# Entropic and frenetic parts of the linear response

## 1. Premises and conventions

The inverse temperature is $\beta=1/(k_BT)$. $V$ and $Q$ are real functions of the state, and $V(s)$ means $V(x_s)$. The dynamics is one of two Markov processes with time-independent unperturbed parameters.

**(J) Jumps.** The state space is finite, with rates $k(x,y)$ from $x$ to $y$, and $k(x,y)>0$ if and only if $k(y,x)>0$. Local detailed balance reads
$$\ln\frac{k(x,y)}{k(y,x)}=\beta\,[U(x)-U(y)+w(x,y)],\qquad w(y,x)=-w(x,y).$$
Here $w(x,y)$ is the work done on the system by leads or driving forces in the jump. The right side is the entropy delivered to the environment, in units of $k_B$.

**(D) Diffusion.** The state is a point on a $d$-dimensional torus, with constant mobility $\nu>0$ and
$$dx=\nu F\,dt+\sqrt{2\nu/\beta}\,dB,\qquad F=f-\nabla U.$$
The force $f$ need not be a gradient. All functions are smooth.

The backward generator $\mathcal L$ is defined by $\frac{d}{ds}\langle a(x_s)\rangle=\langle(\mathcal La)(x_s)\rangle$:
$$\text{(J)}\quad(\mathcal La)(x)=\sum_y k(x,y)[a(y)-a(x)],\qquad \text{(D)}\quad \mathcal La=\nu F\cdot\nabla a+\frac{\nu}{\beta}\Delta a .$$

**Perturbation.** From time 0 on, $U\to U-h(s)V$ with $h$ bounded and piecewise continuous. In (D) this means $F\to F+h\nabla V$. In (J) the rates become
$$k_h(x,y)=k(x,y)\,e^{\beta h[V(y)-V(x)]/2}.$$
The ratio $k_h(x,y)/k_h(y,x)$ then gains the factor $e^{\beta h[V(y)-V(x)]}$, as local detailed balance with $U-hV$ requires. The symmetric splitting of this factor between the two directions is a premise.

The law at time 0 is the same with and without $h$. Averages $\langle\cdot\rangle$ are unperturbed, and $\langle\cdot\rangle_s$ is the average over the unperturbed law at time $s$. The response function $R$ is defined by
$$\langle Q(t)\rangle^h-\langle Q(t)\rangle=\int_0^t h(s)R(t,s)\,ds+O(h^2).$$

**Claim.** For $0<s<t$,
$$\boxed{R(t,s)=\frac{\beta}{2}\frac{\partial}{\partial s}\langle V(s)Q(t)\rangle-\frac{\beta}{2}\langle(\mathcal LV)(s)\,Q(t)\rangle}$$

## 2. Change of the generator

Expanding the perturbed generator gives $\mathcal L_h=\mathcal L+h\mathcal M+O(h^2)$ with
$$\text{(J)}\quad(\mathcal Ma)(x)=\frac{\beta}{2}\sum_yk(x,y)[V(y)-V(x)][a(y)-a(x)],\qquad\text{(D)}\quad\mathcal Ma=\nu\nabla V\cdot\nabla a.$$

In both cases
$$\mathcal Ma=\frac{\beta}{2}\left[\mathcal L(Va)-V\mathcal La-a\mathcal LV\right].\tag{1}$$

*Proof for (J).* The coefficient of $k(x,y)$ in the bracket is
$$V(y)a(y)-V(x)a(x)-V(x)[a(y)-a(x)]-a(x)[V(y)-V(x)],$$
which equals $[V(y)-V(x)][a(y)-a(x)]$.

*Proof for (D).* The first-order part of $\mathcal L$ obeys the Leibniz rule and cancels from the bracket. The second-order part leaves
$$\frac{\nu}{\beta}[\Delta(Va)-V\Delta a-a\Delta V]=\frac{2\nu}{\beta}\nabla V\cdot\nabla a .$$
Multiplication by $\beta/2$ gives $\mathcal Ma$.

## 3. First-order response

Let $g_u=e^{u\mathcal L}Q$. This is the conditional mean of $Q$ a time $u$ after the state is known, so by the Markov property
$$\langle A(s)Q(t)\rangle=\langle A\,g_{t-s}\rangle_s\tag{2}$$
for every state function $A$ (smooth in case D).

Follow $g_{t-s}$ under the perturbed law. Since $\partial_sg_{t-s}=-\mathcal Lg_{t-s}$,
$$\frac{d}{ds}\langle g_{t-s}\rangle^h_s=\langle(\mathcal L_{h(s)}-\mathcal L)g_{t-s}\rangle_s^h=h(s)\langle\mathcal Mg_{t-s}\rangle_s^h+O(h^2).$$

Integrate from 0 to $t$. At $s=t$ the average is $\langle Q(t)\rangle^h$. At $s=0$ the two laws agree and it is $\langle g_t\rangle_0=\langle Q(t)\rangle$. Hence
$$\langle Q(t)\rangle^h-\langle Q(t)\rangle=\int_0^th(s)\langle\mathcal Mg_{t-s}\rangle^h_s\,ds+O(h^2).$$

The same equation, applied to the observable $\mathcal Mg_{t-s}$ at final time $s$, shows that its perturbed and unperturbed averages differ by $O(h)$. Replacing one by the other changes the integral by $O(h^2)$, so
$$R(t,s)=\langle\mathcal Mg_{t-s}\rangle_s.\tag{3}$$

Now insert (1) with $a=g_{t-s}$:
$$R(t,s)=\frac{\beta}{2}\Big[\langle\mathcal L(Vg_{t-s})\rangle_s-\langle V\mathcal Lg_{t-s}\rangle_s-\langle(\mathcal LV)g_{t-s}\rangle_s\Big].$$

By (2), $\langle V(s)Q(t)\rangle=\langle Vg_{t-s}\rangle_s$. Its $s$-derivative has one contribution from the law and one from $g_{t-s}$:
$$\partial_s\langle V(s)Q(t)\rangle=\langle\mathcal L(Vg_{t-s})\rangle_s-\langle V\mathcal Lg_{t-s}\rangle_s.$$
These are the first two terms. The third is $-\frac{\beta}{2}\langle(\mathcal LV)(s)Q(t)\rangle$ by (2). This proves the claim. $\square$

## 4. Why the parts are entropic and frenetic

Compare the weights of one path on $[0,t]$ with and without $h$.

**(J)** A path with jumps $x_{i-1}\to x_i$ at times $s_i$ has a density proportional to $\prod_ik_h(x_{i-1},x_i)\exp[-\int_0^t\lambda_h(x_s)ds]$, where $\lambda_h(x)=\sum_yk_h(x,y)$ is the escape rate. Since $\lambda_h-\lambda=\frac{\beta}{2}h\,\mathcal LV+O(h^2)$,
$$\ln\frac{dP_h}{dP}=\frac{\beta}{2}\sum_ih(s_i)[V(x_i)-V(x_{i-1})]-\frac{\beta}{2}\int_0^th\,(\mathcal LV)(x_s)\,ds+O(h^2).\tag{4}$$

**(D)** Girsanov's theorem gives the first-order term as an Itô integral,
$$\frac{\beta}{2}\int_0^th\,\nabla V\cdot(dx-\nu F\,ds).$$
Itô's formula $\nabla V\cdot dx=dV-\frac{\nu}{\beta}\Delta V\,ds$ turns it into $\frac{\beta}{2}\int_0^th\,[dV-\mathcal LV\,ds]$, which has the form of (4).

Reverse the path and the protocol together: $x_s\to x_{t-s}$, $h(s)\to h(t-s)$.

- The term with the increments of $V$ changes sign. By local detailed balance, $\beta h[V(y)-V(x)]$ is the extra entropy delivered to the environment in a jump. In (D), $\beta h\,dV$ is the work of the extra force divided by $k_BT$, dissipated as heat. The term is therefore half the excess entropy flux: the **entropic** part.
- The term with $\mathcal LV$ is a time integral of a state function and keeps its sign. In (J) it is minus the excess escape rate, integrated along the path. It measures a change of dynamical activity: the **frenetic** part.

Multiplying (4) by $Q(t)$ and averaging links these to the response. While $h$ is constant on $[a,b]$, the first term contributes
$$\frac{\beta h}{2}\langle[V(b)-V(a)]Q(t)\rangle=\frac{\beta h}{2}\int_a^b\partial_s\langle V(s)Q(t)\rangle ds,$$
and the second contributes $-\frac{\beta h}{2}\int_a^b\langle(\mathcal LV)(s)Q(t)\rangle ds$. These are the two terms of the boxed formula, in the same order.

## 5. Equilibrium: the Kubo formula

Let $w=0$ or $f=0$, and start from $\rho\propto e^{-\beta U}$. Then $\mathcal L$ is symmetric in the $\rho$-average:
$$\langle a\mathcal Lb\rangle=\langle b\mathcal La\rangle.\tag{5}$$

For (J), $\rho(x)k(x,y)=\rho(y)k(y,x)$, and exchanging summation labels gives
$$\langle a\mathcal Lb\rangle=-\frac12\sum_{x,y}\rho(x)k(x,y)[a(y)-a(x)][b(y)-b(x)].$$
For (D), $\mathcal Lb=\frac{\nu}{\beta}e^{\beta U}\nabla\cdot(e^{-\beta U}\nabla b)$, and integration by parts gives $\langle a\mathcal Lb\rangle=-\frac{\nu}{\beta}\langle\nabla a\cdot\nabla b\rangle$. Both expressions are symmetric in $a$ and $b$.

The law $\rho$ is stationary, so the correlation depends on $t-s$ alone. With (5),
$$\langle(\mathcal LV)(s)Q(t)\rangle=\langle V\mathcal Lg_{t-s}\rangle=-\partial_s\langle V(s)Q(t)\rangle.$$
The frenetic part, including its minus sign, equals the entropic part. Their sum is
$$R(t,s)=\beta\,\partial_s\langle V(s)Q(t)\rangle.$$

## 6. Static response of a driven steady state

Take (J) with an irreducible chain and its stationary law $p$. Let $\chi=\partial_h\langle Q\rangle_{p(h)}$ at $h=0$, where $p(h)$ is stationary under constant $h$. Define
$$G=\int_0^\infty(g_u-\langle Q\rangle)\,du,\qquad\text{so that}\qquad -\mathcal LG=Q-\langle Q\rangle .$$
The integral converges because a finite irreducible chain relaxes exponentially.

Write $p'=\partial_hp(h)$ at $h=0$, and let laws act as row vectors. Differentiating $p(h)\mathcal L_h=0$ gives $p'\mathcal L=-p\mathcal M$. Normalisation makes the components of $p'$ sum to zero, so
$$\chi=p'Q=-p'\mathcal LG=\langle\mathcal MG\rangle .$$
Since $\mathcal M$ annihilates constants, (3) shows that this is also $\int_0^\infty R(\tau)\,d\tau$ with $\tau=t-s$.

Insert (1) with $a=G$. Stationarity removes $\langle\mathcal L(VG)\rangle$, and $-\langle V\mathcal LG\rangle$ is the covariance of $V$ and $Q$:
$$\chi=\frac{\beta}{2}\big[\langle VQ\rangle-\langle V\rangle\langle Q\rangle\big]-\frac{\beta}{2}\langle(\mathcal LV)\,G\rangle.\tag{6}$$
The first term is the time-integrated entropic part, the second the frenetic one.

## 7. Illustration: a biased double quantum dot

**Model.** Two dots in series connect two leads. Each dot has one spin-polarised level, and together they hold at most one electron. The states are 0 (empty), 1 (electron in the left dot) and 2 (electron in the right dot). Tunnelling is an incoherent jump process. The level energies are $\varepsilon_1=\delta/2$ and $\varepsilon_2=-\delta/2$. The leads have chemical potentials $\mu_1=eV_b/2$ and $\mu_2=-eV_b/2$, with $e>0$. The model rates are, for $i=1,2$,
$$k_{0i}=\Gamma_ie^{-\beta(\varepsilon_i-\mu_i)/2},\quad k_{i0}=\Gamma_ie^{\beta(\varepsilon_i-\mu_i)/2},\quad k_{12}=\Gamma_ce^{\beta\delta/2},\quad k_{21}=\Gamma_ce^{-\beta\delta/2}.$$

They satisfy local detailed balance. Around the cycle $0\to1\to2\to0$,
$$\frac{k_{01}k_{12}k_{20}}{k_{10}k_{21}k_{02}}=e^{\beta eV_b},$$
so a nonzero bias excludes detailed balance.

**Gate.** A gate lowers the left level, $\varepsilon_1\to\varepsilon_1-h$, and leaves $\varepsilon_2$ and the prefactors $\Gamma_1,\Gamma_2,\Gamma_c$ unchanged. Thus $V=n_1$, the occupation of the left dot, and the rates change by the factors of Section 1. The observable is $Q=n_2$, the occupation of the right dot.

**Stationary law.** Solving $p\mathcal L=0$ gives $p_i=w_i/(w_0+w_1+w_2)$ with
$$\begin{aligned}w_0&=k_{10}k_{20}+k_{10}k_{21}+k_{12}k_{20},\\ w_1&=k_{01}k_{20}+k_{01}k_{21}+k_{02}k_{21},\\ w_2&=k_{02}k_{10}+k_{02}k_{12}+k_{01}k_{12}.\end{aligned}$$

**The two parts.** The components of $\mathcal LV$ in states 0, 1, 2 are $k_{01}$, $-(k_{10}+k_{12})$, $k_{21}$. At delay $\tau$,
$$R(\tau)=-\frac{\beta}{2}p_1(\mathcal Lg_\tau)_1-\frac{\beta}{2}\big[p_0k_{01}g_{\tau,0}-p_1(k_{10}+k_{12})g_{\tau,1}+p_2k_{21}g_{\tau,2}\big],\quad g_\tau=e^{\tau\mathcal L}Q.$$
Since $n_1n_2=0$, the entropic part of $\chi$ is $-\frac{\beta}{2}p_1p_2$. The frenetic part follows from (6) with
$$G=(J-\mathcal L)^{-1}(Q-p_2),$$
where $J$ maps a function to its constant mean. This holds because $JG=0$. The inverse exists: $(J-\mathcal L)a=0$ gives $\langle a\rangle=0$ on averaging, then $\mathcal La=0$, so $a$ is constant and vanishes.

**Numbers.** The temperature is 0.1 K and $eV_b=$ 0.06 meV. The assumed model parameters are $\delta=$ 0.01 meV, $\Gamma_1=$ 0.02 ns$^{-1}$, $\Gamma_2=$ 0.1 ns$^{-1}$ and $\Gamma_c=$ 0.2 ns$^{-1}$. The rates in ns$^{-1}$ are

| $k_{01}$ | $k_{10}$ | $k_{02}$ | $k_{20}$ | $k_{12}$ | $k_{21}$ |
|---|---|---|---|---|---|
| 0.0853 | 0.00469 | 0.0234 | 0.427 | 0.357 | 0.112 |

They give $p_0=$ 0.639, $p_1=$ 0.200 and $p_2=$ 0.161. The response at delay $\tau=$ 4 ns and the static response are

| Quantity | Entropic | Frenetic | Sum |
|---|---|---|---|
| $R(\tau)$ in meV$^{-1}$ ns$^{-1}$ | 0.295 | 0.651 | 0.946 |
| $\chi$ in meV$^{-1}$ | −1.87 | 3.87 | 2.00 |
| $\chi$ at $V_b=0$, in meV$^{-1}$ | −5.18 | −5.18 | −10.4 |

At zero bias the two parts coincide, and lowering the left level empties the right dot. At the finite bias the frenetic part is positive and exceeds the entropic part in magnitude, so lowering the left level fills the right dot. The equilibrium expression $-\beta p_1p_2$, evaluated with the biased probabilities, would have the wrong sign.

The plot below shows the static response $\chi$ and its two parts against the bias $eV_b$, with the temperature fixed at 0.1 K, $\delta$ at 0.01 meV and the prefactors $\Gamma_1,\Gamma_2,\Gamma_c$ at their values above. The parts start from a common negative value at zero bias and separate as the bias grows: the entropic part stays negative, while the frenetic part becomes positive. Their sum is positive only in an intermediate range of bias, where the frenetic part outweighs the entropic one, and is negative again at the largest biases shown.

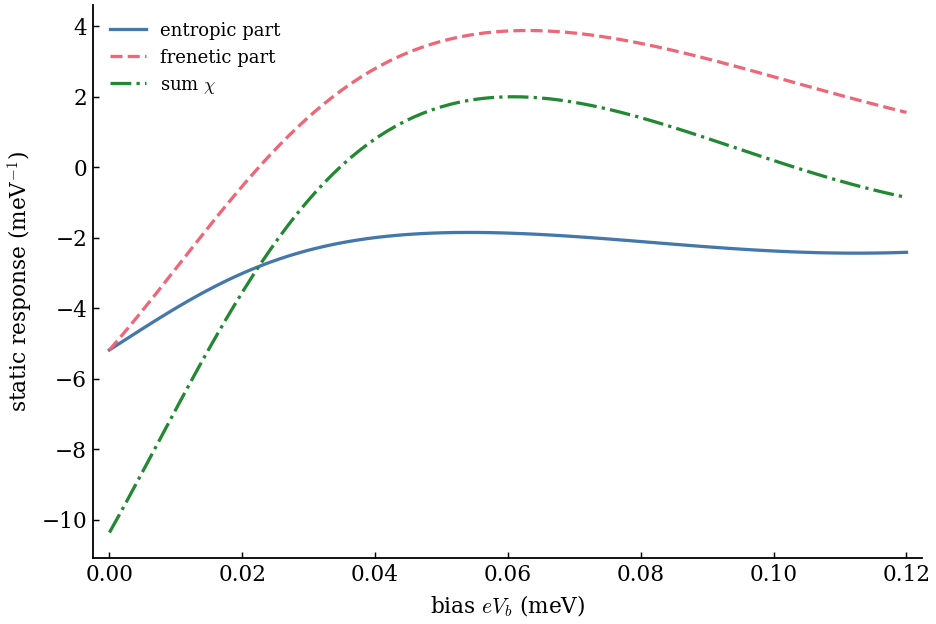

The response function itself changes sign with delay. From (3) at $\tau\to0$,
$$R(0^+)=-\frac{\beta}{2}(p_1k_{12}+p_2k_{21})<0,$$
while $R$ is positive at the tabulated delay. For a static gate shift $h=$ 0.001 meV, the first-order change of the right-dot occupation in this model is $\chi h=$ 0.00200.